\section*{Inverse-time purge tail from a heterogeneous wall}

A model yttria liner of area $A$ and temperature $T_w$ holds chlorine-containing molecules at sites of many binding strengths. When a purge starts at $t=0$, every site is full. Desorption is first order, one molecule leaves per event, and nothing readsorbs. Between desorption energies $E_1$ and $E_2$ the site density per area and per energy is a constant, $n_E$. A site of energy $E$ empties at the rate
\begin{equation}
k(E)=\nu e^{-E/k_BT_w},\qquad k_1=k(E_1)>k_2=k(E_2).
\end{equation}

\subsection*{1. Dimensions first}

The release per area and time, $J$, depends on $n_E$, $k_BT_w$, $\nu$, $t$, $E_1$ and $E_2$. Treat length, time and energy as independent dimensions.

\textbf{Predict:} how many dimensionless groups are there?

Seven quantities minus three dimensions leave four:
\begin{equation}
\frac{Jt}{n_Ek_BT_w}=f\!\left(\nu t,\frac{E_1}{k_BT_w},\frac{E_2}{k_BT_w}\right).
\end{equation}
If $f$ tends to a constant, $J$ must fall as $1/t$. The rate law decides where that happens.

\subsection*{2. Release from the wall}

Sum over sites and change variable with $dE=-k_BT_w\,dk/k$:
\begin{equation}
J=\int_{E_1}^{E_2}n_E k e^{-kt}\,dE
=n_Ek_BT_w\,\frac{e^{-k_2t}-e^{-k_1t}}{t}.
\end{equation}

\textbf{Predict:} what remains when $k_1t\gg1$ and $k_2t\ll1$?

The bracketing exponentials become 0 and 1, so
\begin{equation}
J\simeq\frac{n_Ek_BT_w}{t}\,(1-k_2t-e^{-k_1t}).
\end{equation}
The prefactor $\nu$ has left the leading term: it moves the edges of the window, not the height of the tail. Outside the window,
\begin{align}
k_1t\ll1:\quad &J\simeq n_Ek_BT_w(k_1-k_2)\left[1-\tfrac12(k_1+k_2)t\right],\\
k_2t\gg1:\quad &J=\frac{n_Ek_BT_w}{t}e^{-k_2t}\left[1-e^{-(k_1-k_2)t}\right].
\end{align}

\textbf{Predict:} at fixed $t$, what does heating the wall do?

A cold wall is in the first limit, where $J$ is thermally activated. A hot wall is in the second, where its sites are depleted. Between them $J\propto T_w$. The crossovers $k_1t=1$ and $k_2t=1$ lie at
\begin{equation}
T_i=\frac{E_i}{k_B\ln(\nu t)},\qquad i=1,2.
\end{equation}

\subsection*{3. Add the chamber}

The gas is ideal and well mixed, at temperature $T_g$ in volume $V$. The pumping speed $S$ is constant, and $p$ is the partial pressure of the desorbing species, with $p(0)=p_0$. The balance is
\begin{equation}
\frac{V}{k_BT_g}\frac{dp}{dt}=AJ-\frac{Sp}{k_BT_g}.
\end{equation}
Define the residence time $\tau=V/S$, the scaled time $x=t/\tau$, and
\begin{equation}
P=\frac{k_BT_g\,A\,n_E\,k_BT_w}{S},\qquad \varepsilon=\frac{P}{p_0\tau}.
\end{equation}
$P$ is a pressure times a time. Take $k_2\tau<1<k_1\tau$ and write $a=1-k_2\tau$, $b=k_1\tau-1$. The integrating factor $e^{x}$ gives
\begin{align}
p&=e^{-x}\left[p_0+\frac{P}{\tau}G(x)\right],\\
G(x)&=\int_0^x\frac{e^{ay}-e^{-by}}{y}\,dy
=\mathrm{Ei}(ax)+\mathrm{E}_1(bx)+\ln\frac ba .
\end{align}
Here $\mathrm{E}_1(z)=\int_z^\infty e^{-s}ds/s$, and $\mathrm{Ei}$ is the principal-value exponential integral. The closed form follows by subtracting and adding 1 in the numerator.

\textbf{Predict:} for fast pumping, $x\gg1$, which term survives?

Since $\mathrm{Ei}(z)\simeq (e^z/z)(1+1/z)$ at large $z$, the terms in $e^{-x}$ die first and
\begin{equation}
p\simeq\frac{P\,e^{-k_2t}}{a\,t}\left(1+\frac{\tau}{a\,t}\right).
\end{equation}
For $\tau\ll t\ll1/k_2$ the leading term is
\begin{equation}
p\simeq\frac Pt=\frac{k_BT_g\,A\,n_E\,k_BT_w}{S\,t}.
\end{equation}

For slow pumping, $x\ll1$, with $k_1t\gg1$ and $k_2\tau\ll1$, insert $\mathrm{Ei}(x)\simeq\gamma+\ln x+x$, where $\gamma$ is Euler's constant:
\begin{equation}
p\simeq p_0(1-x)+\frac P\tau\left[L-x(L-1)\right],\quad L=\ln(k_1t)+\gamma .
\end{equation}
The ratio $P/\tau$ does not contain $S$: the chamber collects what the wall gives. The crossover is $S=V/t$.

\subsection*{4. How long must the purge last?}

Let $t_p$ be the time at which $p$ last falls to the tolerance $p_{\rm tol}$, and let $t_0=P/p_{\rm tol}$.

\textbf{Predict:} is $t_p$ logarithmic in $p_{\rm tol}$, or inverse?

It can be either, in three regimes.

\emph{Loose tolerance.} The initial gas dominates. With $x_0=\ln(p_0/p_{\rm tol})$ and $\varepsilon G(x_0)\ll1$, first order in $\varepsilon$ gives
\begin{equation}
t_p\simeq\tau\left[x_0+\varepsilon G(x_0)\right].
\end{equation}
The correction is proportional to $A$, $n_E$ and $T_g$.

\emph{Middle tolerance.} The wall tail dominates. To first order in $\tau/t_0$ and $k_2t_0$,
\begin{equation}
t_p\simeq t_0+\tau-k_2t_0^2 .
\end{equation}
The leading time is proportional to $A$, $n_E$, $T_g$ and $T_w$, and to $1/(S\,p_{\rm tol})$.

\emph{Tight tolerance.} Keep $e^{-k_2t}$ and drop $\tau/(at)$. Then $w=k_2t_p$ obeys $we^w=z$ with $z=k_2t_0/a$, so
\begin{equation}
t_p\simeq\frac{W(z)}{k_2}\simeq\frac{\ln z-\ln\ln z}{k_2}\quad(z\gg1),
\end{equation}
where $W$ is the principal Lambert function. The second form comes from iterating $w=\ln z-\ln w$. The logarithm returns, now with the slow time $1/k_2$ in place of $\tau$.

\textbf{Predict:} where do the regimes meet?

Equating $p_0e^{-x}$ with $P/t$ gives the first crossover,
\begin{equation}
x_\times e^{-x_\times}=\varepsilon ,\qquad x_\times>1 .
\end{equation}
The left side peaks at $1/e$, so this root exists for $\varepsilon<1/e$. A wall with larger $\varepsilon$ has no such crossing. For the second crossover, the tail has $d\ln t_p/d\ln p_{\rm tol}=-1/(1+k_2t_p)$. The slope has halved at $k_2t_p=1$, where $p=Pk_2/(ea)$.

\subsection*{5. Numbers for the model liner}

The conditions are $A=$ 0.5 m$^2$, $V=$ 0.02 m$^3$, $S=$ 0.1 m$^3$/s, $T_w=$ 400 K, $T_g=$ 300 K and $p_0=$ 1 Pa. The assumed site parameters are $\nu=$ 10¹³ s$^{-1}$, $n_E=$ 2 × 10¹⁸ m$^{-2}$\,eV$^{-1}$, $E_1=$ 0.8 eV and $E_2=$ 1.3 eV. All results below therefore belong to the model.

They give $\tau=$ 0.200 s, $1/k_1=$ 1.20 ms, $1/k_2=$ 2390 s, $P=$ 0.00143 Pa\,s and $\varepsilon=$ 0.00714. The crossovers are:
\begin{itemize}
\item initial gas to wall tail: $t=$ 1.37 s, where each term is 0.00104 Pa;
\item inverse to logarithmic tail: $t=$ 2390 s, at 2.19 × 10⁻⁷ Pa;
\item wall temperature at $t=$ 10 s: $T_1=$ 288 K and $T_2=$ 468 K;
\item pumping speed at the same $t$: $S=$ 0.00200 m$^3$/s.
\end{itemize}

\textbf{Predict} the regime of each tolerance before reading its row.

\begin{center}
\begin{tabular}{lll}
$p_{\rm tol}$ (Pa) & regime & $t_p$ (s)\\ \hline
0.1 & loose & 0.477\\
10⁻⁴ & middle & 14.39\\
10⁻⁸ & tight & 7170
\end{tabular}
\end{center}

\textbf{Last prediction:} halve the middle tolerance. What happens to the purge time?

Replacing $t_0$ by $2t_0$ gives $2t_0+\tau-4k_2t_0^2=$ 28.41 s. A purely exponential pump-down would have added $\tau\ln2=$ 0.139 s; the wall tail adds 14.0 s.

Time $t$ since the start of the purge is varied, and the partial pressure $p$ from the full chamber balance is plotted beside the tail $P/t$, with $S=$ 0.1 m$^3$/s, $T_w=$ 400 K and all other values of the model liner held fixed. The pressure first drops steeply as the initial gas is pumped out, then follows $P/t$ between the two marked crossovers. Around $t=1/k_2$ it bends below the inverse law as the wall runs out of filled sites.

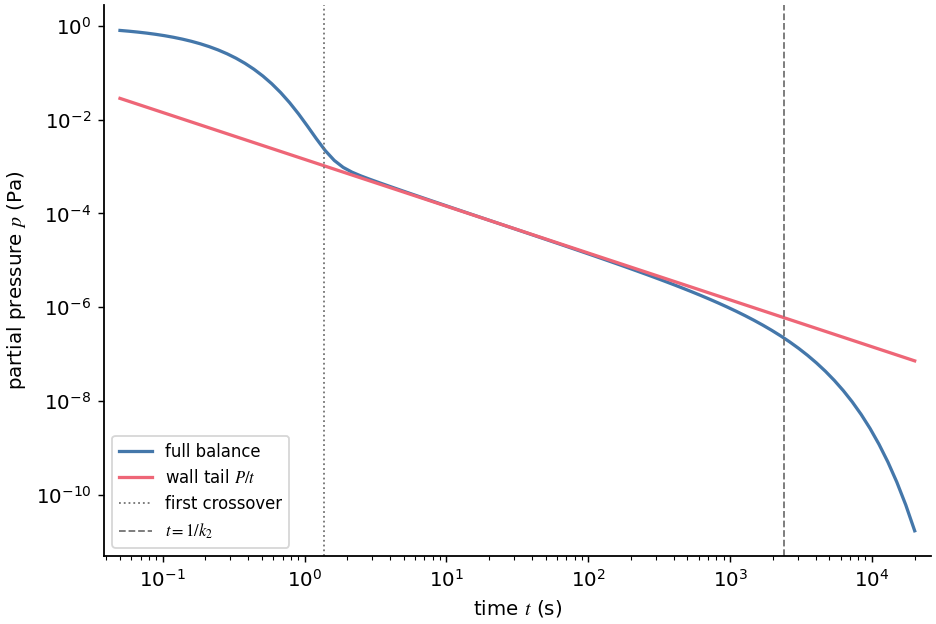

